# Run length of same-side fragments along a dimer row

**Model and conventions**

- A row has $N$ dimers, numbered $i=1,\dots,N$. Each dimer has a left and a right atom, and carries one fragment X on one of them and one H on the other.
- The side of X (left or right) is the state of the dimer. The two sides are equivalent, and the number of X on the left is not constrained.
- With the internal motions of the fragments integrated out, the free energy of a side pattern is a sum over neighbouring pairs in the row. An opposite-side pair counts as zero, a same-side pair as $-D$. Hence $D=G_\text{opposite}-G_\text{same}$, and $D>0$ favours the same side.
- The row is in equilibrium at temperature $T$, and $D$ is finite and refers to that $T$. Shorthand: $x=D/k_BT$.
- A *run* is an unbroken sequence of dimers with X on the same side, bounded by side changes or by the ends of the row. Its length is counted in dimers.

## Problem 1. From sides to pairs

Find the partition function of a row of $N$ dimers.

**Solution.** Give each neighbouring pair $(i,i+1)$ a variable $b_i$, with $b_i=1$ for the same side and $b_i=0$ for opposite sides. The pattern has the Boltzmann weight

$$w=\exp\Big(x\sum_{i=1}^{N-1}b_i\Big)=\prod_{i=1}^{N-1}e^{x b_i}.$$

The side of dimer 1 together with $b_1,\dots,b_{N-1}$ fixes the pattern, and each pattern fixes these data. The sum over patterns is therefore a sum over 2 sides of the first dimer and over each $b_i$ separately:

$$Z_N=2\,(1+e^{x})^{N-1}.$$

## Problem 2. Same-side probability

Find the probability $p$ that two neighbouring dimers carry X on the same side. Are different pairs correlated?

**Solution.** The weight is a product of one factor per pair, and the $b_i$ take their values freely. So the $b_i$ are independent, each with

$$p=P(b_i=1)=\frac{e^{x}}{1+e^{x}}=\frac{1}{1+e^{-D/k_BT}},\qquad 1-p=\frac{1}{1+e^{D/k_BT}}.$$

Check by differentiation: the mean number of same-side pairs is

$$\frac{\partial\ln Z_N}{\partial x}=(N-1)\frac{e^x}{1+e^x}=(N-1)\,p.$$

The ratio of the two probabilities is $p/(1-p)=e^{x}$.

## Problem 3. Distribution of run lengths

In a long row, $N\to\infty$, choose a run with equal weight for every run. Find the probability $P(n)$ that it has $n$ dimers, and the mean $\bar n$.

**Solution.** A run away from the ends starts just after a side change. By independence, that change does not affect the pairs that follow. Length $n$ requires $n-1$ same-side pairs and then one change:

$$P(n)=p^{\,n-1}(1-p),\qquad n=1,2,\dots$$

For $0<p<1$ the geometric series gives $\sum_{n\ge1}p^{n-1}=1/(1-p)$, so $P(n)$ is normalised. Its derivative with respect to $p$ gives $\sum_{n\ge1}n\,p^{n-1}=1/(1-p)^2$. Hence

$$\boxed{\;\bar n=\frac{1}{1-p}=1+e^{D/k_BT}\;}$$

At $D=0$ this gives $\bar n=2$: random sides still form runs of two dimers on average. For $D<0$, $\bar n$ lies between 1 and 2.

## Problem 4. The same mean from a count of runs

Find the mean number of runs in a row of finite $N$, and recover $\bar n$ from it.

**Solution.** The first dimer opens one run, and every side change opens another:

$$R=1+\sum_{i=1}^{N-1}(1-b_i),\qquad \langle R\rangle=1+\frac{N-1}{1+e^{D/k_BT}}.$$

The terms $1-b_i$ are independent and identically distributed, so by the law of large numbers $R/N\to1-p$ as $N\to\infty$. The number of dimers per run then tends to

$$\frac{N}{R}\to\frac1{1-p}=1+e^{D/k_BT},$$

in agreement with Problem 3. The two runs cut off by the ends do not alter this limit.

## Problem 5. The run around a chosen dimer

Now choose a dimer at random, far from the ends, and measure the run that contains it. Find the mean length $\bar n_d$.

**Solution.** This choice weights a run by its length. From the chosen dimer, the run extends by $j$ dimers in one direction with probability $p^{j}(1-p)$, $j=0,1,\dots$. The mean extension is

$$\sum_{j\ge0}j\,p^{j}(1-p)=\frac{p}{1-p}=e^{x}.$$

The two directions contribute equally, and the chosen dimer adds 1:

$$\bar n_d=1+2e^{D/k_BT}=2\bar n-1.$$

The distribution confirms the weighting. A total length $n$ can be split into the two extensions in $n$ ways, so its probability is $n\,p^{n-1}(1-p)^2$, which is proportional to $nP(n)$.

A stated mean run length thus needs its weighting: $\bar n$ averages over runs, $\bar n_d$ over dimers.

## Problem 6. From a count back to $D$

Among $M$ neighbouring pairs of an equilibrated row, $C$ are side changes, with $0<C<M$. Find the maximum-likelihood value of $D$.

**Solution.** The pairs are independent, so up to a constant the log-likelihood is

$$\ell(x)=(M-C)\,x-M\ln(1+e^{x}).$$

Its derivative is $\ell'(x)=(M-C)-Mp$, which vanishes at $p=(M-C)/M$. Since $\ell''(x)=-Mp(1-p)<0$, this is the maximum. With $e^{x}=p/(1-p)$,

$$\hat D=k_BT\,\ln\frac{M-C}{C},\qquad 1+e^{\hat D/k_BT}=\frac{M}{C}.$$

The estimated mean run length is the number of pairs per side change.

## Problem 7. OH and H from water on Si(100)

Take a Si(100) dimer row in which every dimer holds one OH and one H from a dissociated water molecule. Apply the model with X = OH at $T=$ 300 K.

(a) Find $p$, $\bar n$ and $\bar n_d$ for an assumed preference $D=$ 50 meV.

(b) Find the mean number of runs in a row of 100 dimers with the same $D$.

(c) Compare with assumed values of 25 meV and 100 meV, and with $D=0$.

(d) A constructed count for this exercise has 80 side changes among 500 neighbouring pairs. Which $D$ does it give?

**Solution.**

(a) The thermal energy is $k_BT=$ 25.9 meV, so $x=$ 1.93. Then

- same-side probability: $p=$ 0.874;
- mean over runs: $\bar n=1+e^{x}=$ 7.92 dimers;
- mean over dimers: $\bar n_d=1+2e^{x}=$ 14.8 dimers.

(b) Problem 4 gives $\langle R\rangle=$ 13.5 runs.

(c) The same formulas give:

| $D$ (meV) | $p$ | $\bar n$ (dimers) | $\bar n_d$ (dimers) |
|---|---|---|---|
| 0 | 1/2 | 2 | 3 |
| 25 | 0.725 | 3.63 | 6.26 |
| 50 | 0.874 | 7.92 | 14.8 |
| 100 | 0.980 | 48.9 | 96.7 |

Doubling $D$ squares $\bar n-1=e^{D/k_BT}$. The run length therefore responds exponentially to $D$, while $p$ stays below 1.

Both mean run lengths level off towards one dimer when opposite sides are favoured, and approach straight, parallel lines on the logarithmic scale when the same side is strongly favoured. The curves show $\bar n$ and $\bar n_d$ against $D$ at a fixed temperature of $T=$ 300 K.

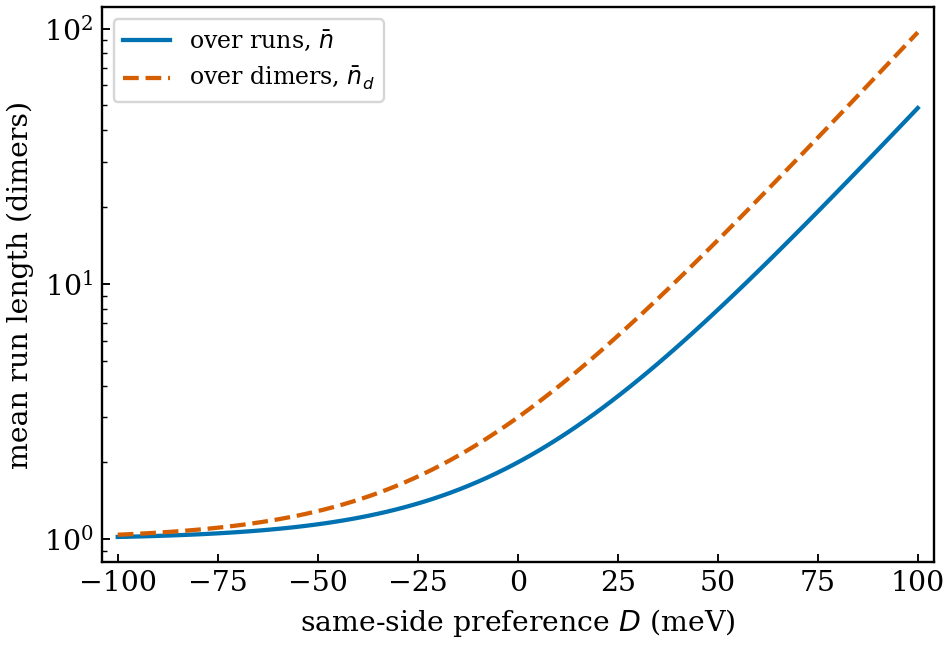

(d) Problem 6 gives $\hat D=$ 42.9 meV and an estimated mean run length of 6.25 dimers.

The values in (a) to (c) belong to the model with its assumed $D$, and the value in (d) belongs to the constructed count. For OH and H on an equilibrated, long Si(100) row that meets the stated premises, the relation itself is

$$p=\frac1{1+e^{-D/k_BT}},\qquad \bar n=1+e^{D/k_BT}.$$